# Filling a hole trap with light: occupancy and capacitance signal in n-type material

A light pulse creates holes in an n-type layer, and a trap catches some of them. After the pulse the trap releases them, and the capacitance of the diode drifts back. This guide derives the size, sign and time course of that drift. At each **Predict** line, cover the text below it and write down your answer first.

## 1. Premises and conventions

**The trap.** Each centre has one level and two states: it holds either an electron or a hole. The fraction holding a hole is $h$, so the fraction holding an electron is $1-h$. The trap density $N_T$ is uniform.

**The rates.** The free electron and hole densities are $n$ and $p$. The capture coefficients are $c_n$ and $c_p$, in volume per time, and the thermal emission rates are $e_n$ and $e_p$, in inverse time. All four are constants at fixed temperature. Light creates electron–hole pairs across the gap and does not ionise the trap directly.

**The fixed charge.** $N$ is the net density of positive fixed charge, in units of the elementary charge $q$, when every trap holds an electron. Replacing a trapped electron by a hole adds $+q$, whether the trap is an acceptor or a donor. The signal is computed to first order in $N_T/N$.

**The sequence.**

1. The diode rests in the dark at flat band, with $n=N$ and $p$ set to zero.
2. Light shines for a time $t_p$ at flat band. It holds $n$ and $p$ constant and uniform in the layer to be probed.
3. At $t=0$ the light stops and a reverse bias is applied. From then on the total band bending $V$ is constant. Free carriers leave the depletion layer at once, without further capture, so $n=p=0$ there.
4. Outside the depletion layer, electrons refill the traps before the widening layer reaches them.

## 2. The balance of holes on the trap

**Predict:** four processes change $h$. Which two raise it?

Capturing a hole raises $h$. So does emitting an electron, because the centre is then left holding a hole. Both processes need a centre that holds an electron, so their combined rate is $(c_p p+e_n)(1-h)$.

Capturing an electron and emitting a hole lower $h$. Both need a centre that holds a hole, so their combined rate is $(c_n n+e_p)h$. Hence

$$\frac{dh}{dt}=(c_p p+e_n)(1-h)-(c_n n+e_p)\,h .$$

Collecting the terms in $h$ gives

$$\frac{dh}{dt}=(c_p p+e_n)-r\,h,\qquad r=c_n n+c_p p+e_n+e_p .$$

For constant $n$ and $p$, the derivative vanishes at

$$h_s=\frac{c_p p+e_n}{c_n n+c_p p+e_n+e_p}.$$

The difference $u=h-h_s$ obeys $du/dt=-ru$, so a start from $h_i$ gives

$$h(t')=h_s+(h_i-h_s)\,e^{-rt'},$$

where $t'$ is the time since $n$ and $p$ took their present values. All four processes add to the relaxation rate, while the two that raise $h$ form the numerator of its target.

## 3. Filling during the pulse

From here on take $e_n=0$, which is the limit $e_n\ll e_p$ appropriate to a hole trap. In the dark at flat band, the balance becomes $dh/dt=-(c_nN+e_p)h$. Its steady state is $h=0$, so the pulse starts with every trap holding an electron.

**Predict:** the pulse is long and capture is much faster than emission. Does more light make the trap fill completely?

Starting from $h_i=0$, the occupancy at the end of the pulse is

$$h(0)=\frac{c_p p}{c_n n+c_p p+e_p}\left(1-e^{-rt_p}\right).$$

For $rt_p\gg1$ the exponential drops out. For $e_p\ll c_n n+c_p p$ the emission term drops out as well. What remains is

$$h_0=\frac{c_p p}{c_p p+c_n n}.$$

This is a competition between two captures. Light supplies electrons along with holes, so both sides of the competition grow. To see which one gains, $n$ must be linked to $p$.

The illuminated layer is neutral at flat band. The fixed charge and the holes, free and trapped, balance the free electrons:

$$n=N+p+N_Th .$$

The last term changes $n$ by a fraction of at most $N_T/N$. Since the signal will carry a prefactor $N_T/N$ already, this term affects it at second order, and $n=N+p$ suffices. Then

$$h_0=\frac{c_p p}{(c_p+c_n)p+c_nN}
=\frac{c_p}{c_p+c_n}\;\frac{p}{p+p_{1/2}},\qquad
p_{1/2}=\frac{c_nN}{c_p+c_n}.$$

The factor $p/(p+p_{1/2})$ rises steadily with $p$ and tends to 1. In high injection, $p\gg N$, the two free densities become equal and

$$h_0\to\frac{c_p}{c_p+c_n}.$$

So more light does not fill the trap completely when $c_n>0$. The ceiling is set by the ratio of the capture coefficients. Half of the ceiling is reached at $p=p_{1/2}$, which is smaller than $N$. For $c_n\ll c_p$, the occupancy therefore nears its ceiling while $p$ is still below $N$.

## 4. Emission after the pulse

**Predict:** which terms of the balance survive inside the depletion layer?

With $n=p=0$ both capture terms vanish. With $e_n=0$ one emission term is left:

$$\frac{dh}{dt}=-e_p h,\qquad h(t)=h_0\,e^{-e_pt}.$$

The light intensity enters through the starting value $h_0$, and the decay rate is independent of it.

## 5. From trapped charge to depletion width

Let $x$ run from the junction at $x=0$ into the n-type layer, and let the depletion layer end at $x=W$. The other side of the junction is a metal or a heavily doped region that takes up no band bending. The permittivity is $\varepsilon$ and the charge density is $\rho(x)$.

Poisson's equation for the potential $\phi$ reads $\phi''=-\rho/\varepsilon$. The field vanishes at $x=W$, so

$$\phi'(x)=\frac1\varepsilon\int_x^W\rho(x')\,dx'.$$

Integrating from 0 to $W$ and exchanging the order of integration gives

$$V=\phi(W)-\phi(0)=\frac1\varepsilon\int_0^W x\,\rho(x)\,dx .$$

**Predict:** $V$ is held fixed while trapped holes leave. Does the depletion layer widen or shrink?

Each departing hole removes positive charge. The layer must uncover more fixed charge to support the same $V$, so it widens. Let its edge start at $W_0$ and end at $W_\infty$.

Traps at $x<W_0$ carry the occupancy $h(t)$. Traps in the strip between $W_0$ and $W(t)$ were refilled with electrons before the edge arrived, so $h=0$ there. The charge density is thus $q(N+N_Th)$ up to $W_0$ and $qN$ beyond it. The integral becomes

$$V=\frac{q}{2\varepsilon}\left[N W^2+N_T h\,W_0^2\right].$$

At the two ends of the transient this gives

$$(N+N_Th_0)W_0^2=\frac{2\varepsilon V}{q}=N W_\infty^2 .$$

Eliminating $V$ and $W_0$ yields

$$\frac{W^2}{W_\infty^2}=1-\frac{N_Th}{N+N_Th_0}.$$

## 6. From width to capacitance

The capacitance is probed with a small voltage oscillation too fast for the traps to follow. A shift $dW$ of the edge uncovers the charge $dQ=\rho(W)A\,dW$ on the area $A$. It changes the band bending by $dV=W\rho(W)\,dW/\varepsilon$. The charge density at the edge cancels:

$$C=\frac{dQ}{dV}=\frac{\varepsilon A}{W}.$$

Define $\Delta C(t)=C(t)-C_\infty$, where $C_\infty$ is the capacitance at the end of the transient. Then

$$\frac{\Delta C}{C_\infty}=\left(1-\frac{N_Th}{N+N_Th_0}\right)^{-1/2}-1 .$$

**Predict:** what are the sign and the leading term for $N_T\ll N$?

The bracket is smaller than 1, so its inverse square root exceeds 1 and the signal is positive. To first order, the fraction inside the bracket is $N_Th/N$, and $(1-y)^{-1/2}=1+y/2+\dots$ supplies the factor one half:

$$\frac{\Delta C}{C_\infty}=\frac{N_T}{2N}\,h(t).$$

Inserting the occupancy from Sections 3 and 4 gives the result:

$$\boxed{\frac{\Delta C(t)}{C_\infty}=\frac{N_T}{2N}\;\frac{c_p p}{c_p p+c_n n}\;e^{-e_pt}}$$

Here $n$ and $p$ are the densities during the pulse. In high injection the middle factor saturates at $c_p/(c_p+c_n)$.

## 7. Reading the amplitude backwards

**Predict:** how should the initial amplitude $S_0=\Delta C(0)/C_\infty$ be plotted against $p$ to give a straight line?

Take the reciprocal of the result at $t=0$, with $n=N+p$:

$$\frac1{S_0}=\frac{2N}{N_T}\left[\left(1+\frac{c_n}{c_p}\right)+\frac{c_nN}{c_p}\,\frac1p\right].$$

This is linear in $1/p$. Slope divided by intercept equals $p_{1/2}$. With $N$ known, the definition of $p_{1/2}$ gives

$$\frac{c_n}{c_p}=\frac{p_{1/2}}{N-p_{1/2}},$$

and the intercept then gives $N_T$. Using $2NS_0$ alone as the trap density returns $N_Th_0$, which is too small by the factor $h_0$.

## 8. The emission rate from detailed balance

The illustration needs $e_p$ and a check that $e_n$ is small. In thermal equilibrium each capture process is balanced by its own inverse. Let $E_T$ be the Fermi level at which $h=1/2$, so that any degeneracy factor is contained in it. Then, with $k$ the Boltzmann constant and $T$ the temperature,

$$\frac{1-h}{h}=e^{(E_F-E_T)/kT}.$$

For non-degenerate carriers, $p=N_Ve^{-(E_F-E_V)/kT}$ and $n=N_Ce^{-(E_C-E_F)/kT}$, where $N_V$ and $N_C$ are the effective densities of states at the band edges $E_V$ and $E_C$.

**Predict:** what happens to $E_F$ when the hole processes are balanced?

Setting $e_ph=c_pp(1-h)$ makes $E_F$ cancel. The electron processes, balanced by $e_n(1-h)=c_nnh$, behave in the same way:

$$e_p=c_pN_Ve^{-(E_T-E_V)/kT},\qquad e_n=c_nN_Ce^{-(E_C-E_T)/kT}.$$

## 9. Illustration: a model of the boron D centre in n-type 4H-SiC

The D centre is represented by a model hole trap. The compiled band gap of 4H-SiC is 3.26 eV (Deguchi 2016, temperature not stated), and it is used here at 300 K. Photons of 3.5 eV lie above it.

The layer has $N=$ 10¹⁵ cm⁻³, and the pulse lasts 10⁻⁵ s. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $E_T-E_V$ | 0.6 eV |
| $N_V$ | 3 × 10¹⁹ cm⁻³ |
| $N_C$ | 2 × 10¹⁹ cm⁻³ |
| $c_p$ | 10⁻⁷ cm³/s |
| $c_n$ | 10⁻⁸ cm³/s |
| $N_T$ | 10¹³ cm⁻³ |

**Check the premises.** The emission rate is $e_p=$ 250 s⁻¹, and $e_n/e_p=$ 2 × 10⁻³⁶, so electron emission can be dropped. At the weakest illumination in the table below, the relaxation rate is $r=$ 1.11 × 10⁷ s⁻¹. This gives $rt_p=$ 111, so the pulse is long enough, and capture far outpaces emission.

**Predict:** the hole density rises tenfold from row to row. Does the signal do the same?

| $p$ during the pulse (cm⁻³) | $h_0$ | $\Delta C(0)/C_\infty$ (percent) |
|---|---|---|
| 10¹³ | 0.0901 | 0.0450 |
| 10¹⁴ | 0.476 | 0.238 |
| 10¹⁵ | 0.833 | 0.417 |
| 10¹⁶ | 0.901 | 0.450 |

Each step raises the signal by less than a factor of ten. The ceiling is $c_p/(c_p+c_n)=$ 0.909, and half of it is reached at $p_{1/2}=$ 9.09 × 10¹³ cm⁻³, well below $N$.

The initial signal $\Delta C(0)/C_\infty$ is plotted against the hole density $p$ during the pulse, with $N=$ 10¹⁵ cm⁻³, $N_T=$ 10¹³ cm⁻³, $c_p=$ 10⁻⁷ cm³/s and $c_n=$ 10⁻⁸ cm³/s held fixed. It passes half of its ceiling at $p_{1/2}$ and is already close to the ceiling of 0.455 percent at $p=N$. Beyond that, more light adds little to the signal.

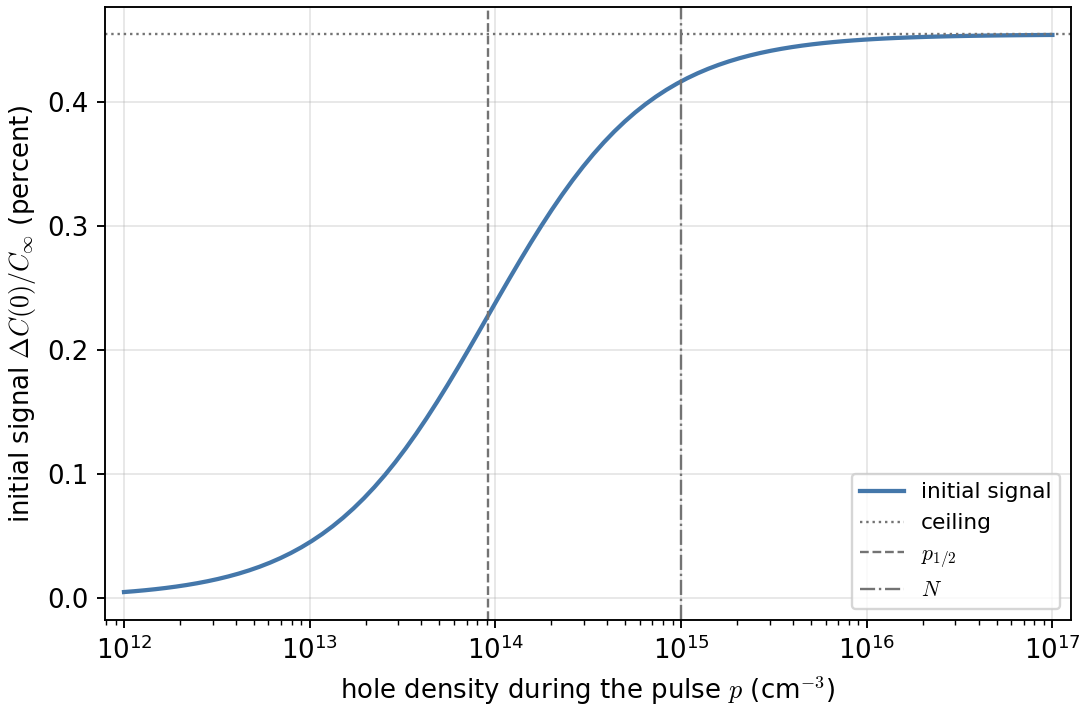

**Follow one transient.** For the second row, the signal starts at 0.238 percent. After 0.005 s it has fallen to 0.0683 percent, still positive. Reading the starting value as $2NS_0$ would give a trap density of 4.76 × 10¹² cm⁻³. Dividing by $h_0$ restores the model's 10¹³ cm⁻³.